# Growing a crystal by weighted choices

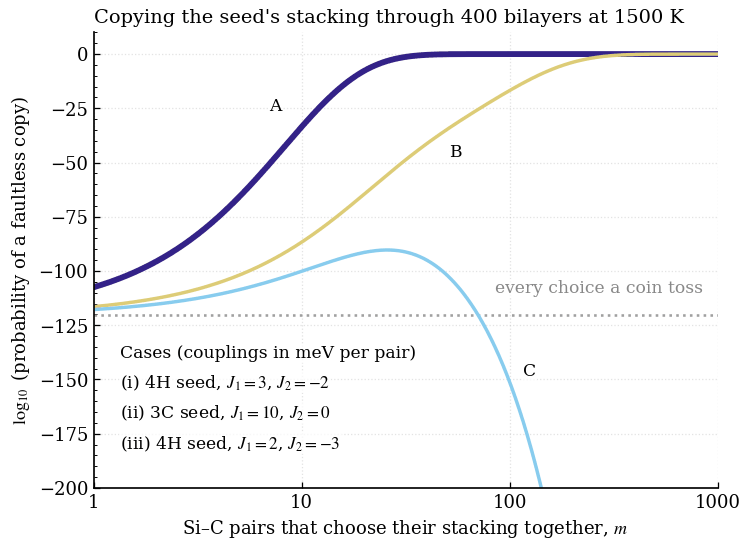

Silicon carbide can be built from bilayers, each shifted sideways from the one below in one of two senses. A bilayer is *cubic* if the shifts below and above it agree, and *hexagonal* if they are opposite. In 3C every bilayer is cubic; in 4H the two types alternate.

A simple model of growth on a flat basal front adds one bilayer at a time and never revises completed ones. Each addition fixes the type of the bilayer it covers:

1. Find the energy advantage $\Delta$ of the choice that continues the seed's pattern.
2. Make that choice with probability $p=1/(1+e^{-\Delta/kT})$.
3. Repeat. The probability of a faultless copy is the product of all 400 values of $p$.

The coupling $J_1>0$ favours cubic bilayers, and $J_2<0$ favours unlike neighbours. If $m$ Si–C pairs choose together, their advantages add. For the three cases in the figure, whose couplings are illustrative and not fitted to SiC, $\Delta$ in meV is:

| Case | after a cubic bilayer | after a hexagonal bilayer |
|---|---:|---:|
| (i) | $-2m$ | $+10m$ |
| (ii) | $+20m$ | does not occur |
| (iii) | $+2m$ | $+10m$ |

Only one row contains a negative entry, and only one curve turns downward. The other two curves can be told apart by how soon they approach zero.

**What $m$ does.** It amplifies every preference, right or wrong. On the rising part of C, the gain from the $+10m$ choices outweighs the loss from the others. Once the favourable choices are nearly certain, they have little left to give, and the loss takes over. Follow C down to where it crosses the dotted line, near $m=70$: for larger groups, tossing coins would copy the seed better.

**What one sign does.** B and C differ only in the sign of $\Delta$ at 200 of the 400 choices. Reversing that sign changes each of these probabilities by a factor $e^{2m/kT}$, with $kT=129.3$ meV. At $m=100$ the curves should therefore be separated by

$$\frac{200\times200}{129.3\times2.303}\approx134$$

powers of ten. Check this against the vertical distance in the figure.

**What temperature does.** Only the ratio $m/T$ enters $p$. Doubling $T$ slides every curve to the right by a factor of two in $m$, without changing its shape. The summit of C moves sideways but gains no height, so no choice of temperature can lift this copy above it.

Yet the couplings of C make 4H more stable than 3C in the bulk, by 1 meV per pair. A bilayer inside the crystal has neighbours on both sides, so $J_2$ counts twice when its type changes. At the front the upper neighbour is still missing. Step-by-step growth obeys the energy of the next choice, which need not lead to the lowest energy of the whole crystal.